ALPHA CURRENT THROUGH A NITRIDE PASSIVATION: WHAT HAPPENS WHEN ONE CONDITION CHANGES?

The question

Alpha particles leave a mould resin, enter a flat silicon nitride layer of thickness t, and count as transmitted if they reach the silicon below. How does the transmitted current respond when one condition of this arrangement is changed and the others are kept?

The surface flux J₀ is the number of alphas that enter the nitride per unit surface area and unit time. The angle θ is measured from the inward normal, and μ = cos θ runs from 0 for grazing entry to 1 for normal entry.

The model rests on four premises. Tracks in the nitride are straight. All alphas enter with the same energy and therefore have the same sharp range R in nitride. The layer has the same thickness everywhere. The incoming current is uniform over an area so wide that its edges play no part.

The starting case has t = 2 µm and J₀ = 0.03 per m² and second. The range is an assumed parameter of the model, R = 20 µm. The ratio that will matter is τ = t/R = 0.100.

Step 1. Which alphas get through?

Pause and predict: does a grazing alpha or a normal one stop first?

An alpha with direction μ must travel a path t/μ to cross the layer. It succeeds if t/μ < R, which means μ > τ. The grazing alphas stop first, because their path is the longest. In the starting case every alpha entering at more than 84.3° from the normal is stopped.

Step 2. How many is that?

The answer needs the angular distribution. Let the fraction of the entering current between μ and μ + dμ be

p(μ) dμ = (n + 1) μⁿ dμ, with n ≥ 0.

The factor n + 1 makes the total equal to 1. For 0 ≤ τ ≤ 1 the transmitted fraction is

T = ∫ from τ to 1 of (n + 1) μⁿ dμ = 1 − τⁿ⁺¹.

The stopped fraction is S = τⁿ⁺¹, and the transmitted current is J = J₀T. For τ > 1 no alpha crosses.

Two values of n are needed below. A thin source that emits isotropically sends equal numbers into equal solid angles. Since dΩ = 2π dμ after integration over azimuth, its current is uniform in μ, so n = 0 and T = 1 − τ. If instead the particles in flight fill all inward directions evenly, a unit of surface presents the projected area μ to direction μ. The current is then proportional to μ, so n = 1 and T = 1 − τ². This is the cosine law.

The starting case uses the cosine law. It gives

S = τ² = 0.0100,
T = 1 − τ² = 0.990,
J = 0.0297 per m² and second.

Each change below starts again from this case.

Change 1. The surface flux is doubled

Pause and predict: what happens to T, and what happens to J?

Reasoning. The condition μ > τ contains no J₀. Doubling the number of alphas in every direction doubles the transmitted and the stopped numbers alike. T stays the same and J doubles.

Calculation. J rises from 0.0297 to 0.0594 per m² and second, while T remains 0.990.

This separates two kinds of change. A change of J₀ rescales the current. A change of thickness, range or source type acts through T.

Change 2. The nitride is made twice as thick

Pause and predict: does the stopped fraction double?

Reasoning. A thicker layer lengthens every path, so T must fall. The stopped alphas occupy the band from μ = 0 to μ = τ. Doubling t makes this band twice as wide. Under the cosine law the density 2μ grows in proportion to μ, so the mean density in the band doubles as well. Two factors of 2 make the stopped fraction four times as large.

Calculation. With t = 4 µm,

S = (2τ)² = 0.0400,
T = 0.960.

The transmitted current falls by 3.03 per cent. The fourfold growth belongs to the stopped fraction; the transmitted current changes by far less because the stopped fraction was small at the start.

A check on a tempting shortcut. For a small change δτ, differentiation gives

δT = −(n + 1) τⁿ δτ.

Setting n = 1 and δτ = τ would predict a loss of 2τ². The full formula gives 4τ² − τ² = 3τ². Doubling is a finite change, and the slope itself grows along the way, so the full formula must be used.

Change 3. The alphas enter with less energy

Let the energy be reduced until the range in nitride is an assumed R′ = 15 µm. The thickness, the angular law and J₀ are kept.

Pause and predict: does shortening R by a given factor do the same as thickening t by that factor?

Reasoning. The alphas now run out sooner, so T falls. Thickness and range enter T through their ratio alone. Dividing R by a factor therefore has the same effect as multiplying t by it. Under the cosine law the stopped fraction grows by the square of that factor.

Calculation. The factor is R/R′ = 1.33, and its square is 1.78. Hence

S = (t/R′)² = 0.0178,
T = 0.982.

The transmitted current falls by 0.786 per cent. Thickening the layer to 2.67 µm at the original range would give the same T.

Change 4. An alpha must arrive with some range to spare

So far an alpha counted if it reached the silicon at all. Now it counts if, on arrival, it could still have travelled at least r = 5 µm in nitride. The entering alphas are those of the starting case.

Pause and predict: can you reuse a number you already have?

Reasoning. The new rule rejects some alphas that were accepted before, so the counted fraction falls. An alpha has range R − t/μ left at the bottom of the nitride. The rule R − t/μ ≥ r is the same as t/μ ≤ R − r. The stricter count therefore acts like a shorter range R − r.

Calculation. Here R − r = 15 µm, which equals the R′ of Change 3. The counted fraction is again

1 − [t/(R − r)]² = 0.982.

The rejected fraction 0.0178 has two parts. The part τ² = 0.0100 stops in the nitride. The remaining 0.00778 reaches the silicon with too little range left. The formula holds for t ≤ R − r.

Change 5. The cosine law is replaced by a thin isotropic source

The resin is replaced as the source by a thin emitting film on the nitride surface. It emits alphas of the original energy, equally in all directions. Its activity is set so that the current entering the nitride is still J₀.

Pause and predict: the number entering, their energy and the layer are unchanged. Can T change?

Reasoning. It can, because the directions have changed. The cosine law has density 2μ, which vanishes at grazing entry. The thin source has density 1 at every μ, including the grazing band that the nitride stops. More alphas lie in that band, so T falls.

Calculation. The stopped fraction changes from τ² to τ:

S = τ = 0.100,
T = 1 − τ = 0.900.

The stopped fraction has grown by the factor 1/τ = 10. The transmitted current falls by 9.09 per cent. A measured J₀ is thus not enough to fix J: the angular law is needed too.

Change 6. The emitters are spread through a thick resin

Now the premise of a common entry energy is dropped. Emitters are spread evenly through the resin, each emits isotropically, and all alphas start with the same energy. That energy gives range R in nitride and range Rₘ in resin. The resin is at least Rₘ thick. The emission rate is set so that J₀ is unchanged.

One further premise is needed: at every energy, the energy loss per unit length in resin is the same fixed multiple of that in nitride. The fractions of the range used up in successive materials can then be added.

Pause and predict: will the entering current still follow the cosine law? And if it does, will T still be 1 − τ²?

Reasoning. An alpha born at depth z above the nitride travels z/μ in the resin. It leaves the resin if z < μRₘ. The depth that feeds direction μ is thus proportional to μ, and the entering current does follow the cosine law. But the alphas have already spent part of their range. Even an alpha at normal entry can now stop in the nitride if it was born deep enough. T must fall below 1 − τ².

Calculation. To cross both the resin above it and the nitride, an alpha needs

z/(μRₘ) + t/(μR) < 1, or z/Rₘ < μ − τ.

Emission is uniform in z and in μ. The number that crosses the nitride is therefore proportional to

∫ from τ to 1 of (μ − τ) dμ = (1 − τ)²/2.

The number that enters it is, with the same constant of proportionality,

∫ from 0 to 1 of μ dμ = 1/2.

The ratio is

T = (1 − τ)² = 0.810.

The stopped fraction is S = 2τ − τ² = 0.190, which is 19 times that of the starting case. The transmitted current falls by 18.2 per cent. The angular law at the surface is the same in both cases, so this whole difference comes from the range lost in the resin.

Pause once more: if the nitride under this thick resin is doubled, does S grow fourfold as in Change 2?

It does not. For small τ the leading term of S is 2τ, which is linear in the thickness. The full formula gives S = 1 − (1 − 2τ)² = 0.360, a growth by the factor 1.89.

Change 7. A polymer coat is placed on the nitride

Return to the cosine law with a common entry energy. A coat of thickness tₚ = 5 µm is inserted, and J₀ now enters the top of the coat. The range in the coat at the entry energy is an assumed Rₚ = 40 µm. As in Change 6, the energy losses per unit length in the two materials are taken to have a fixed ratio at all energies.

Pause and predict: is the new stopped fraction the sum of what each layer would stop alone?

Reasoning. The extra material uses up range, so T falls. Some alphas could cross either layer alone but cannot cross both in succession. The two layers together must stop more than the larger of their separate fractions. To find out how much more, add the fractions of range used, since these add along one track.

Calculation. Write τₚ = tₚ/Rₚ = 0.125. An alpha crosses if

τₚ/μ + τ/μ < 1, or μ > τ + τₚ.

For τ + τₚ ≤ 1 the cosine law gives

S = (τ + τₚ)² = 0.0506,
T = 0.949.

Alone, the nitride would stop 0.0100 and the coat 0.0156, together 0.0256. The difference is the cross term 2ττₚ = 0.0250. The separate stopped fractions do not add; the ratios of thickness to range do, and they are squared afterwards. The transmitted current falls by 4.10 per cent. Exchanging the order of the two layers leaves T unchanged, because the sum τ + τₚ is unchanged.

A last prediction: halving the current

For the three sources, how thick must the nitride be to let half of J₀ through? Before calculating, rank the three thicknesses.

The thick resin delivers alphas with part of their range spent, so it should need the thinnest layer. The cosine-law current with a common energy has the fewest grazing alphas and full range, so it should need the thickest.

Setting T = 1/2 in each formula gives:

Thick resin: t = R(1 − 1/√2) = 5.86 µm.
Thin isotropic source: t = R/2 = 10 µm.
Cosine law, common energy: t = R/√2 = 14.1 µm.

The ranking is confirmed. These thicknesses belong to the model with its assumed range R; their ratios do not depend on R.

The cosine-law current with a common energy, the thin isotropic source and the thick resin are compared here by their transmitted fraction T as the nitride thickness t varies, with R held at 20 µm. All three curves start at T = 1 and end at T = 0 when t = R, but in between the cosine law lies highest and the thick resin lowest. The horizontal line at T = 1/2 meets them at the three thicknesses just calculated.

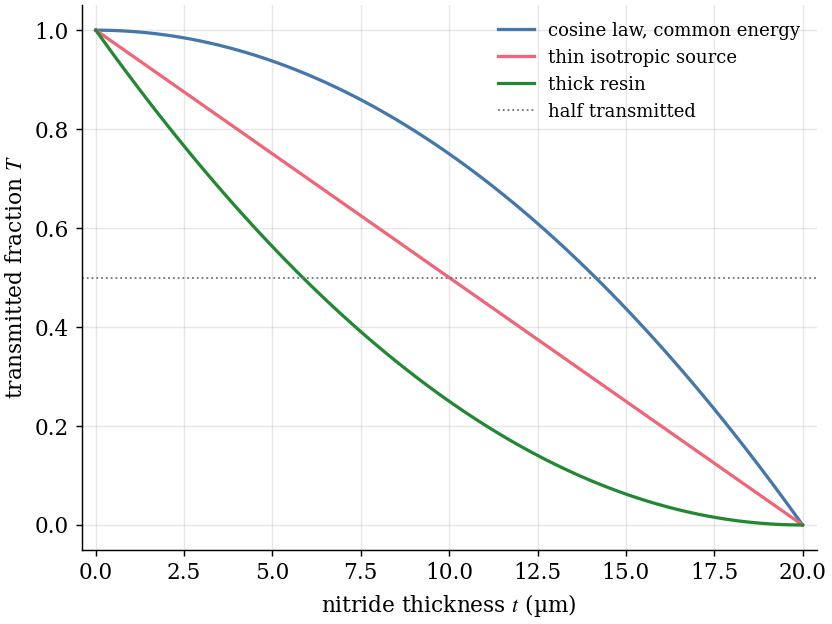

The method in brief

First ask whether the change acts on J₀ or on T. If it acts on T, find the smallest μ that still crosses. Then integrate the entering current above that value. When the alphas share one range, the result is T = 1 − τⁿ⁺¹. When they come from all depths of a thick resin, the integral must also run over depth, and the result is T = (1 − τ)².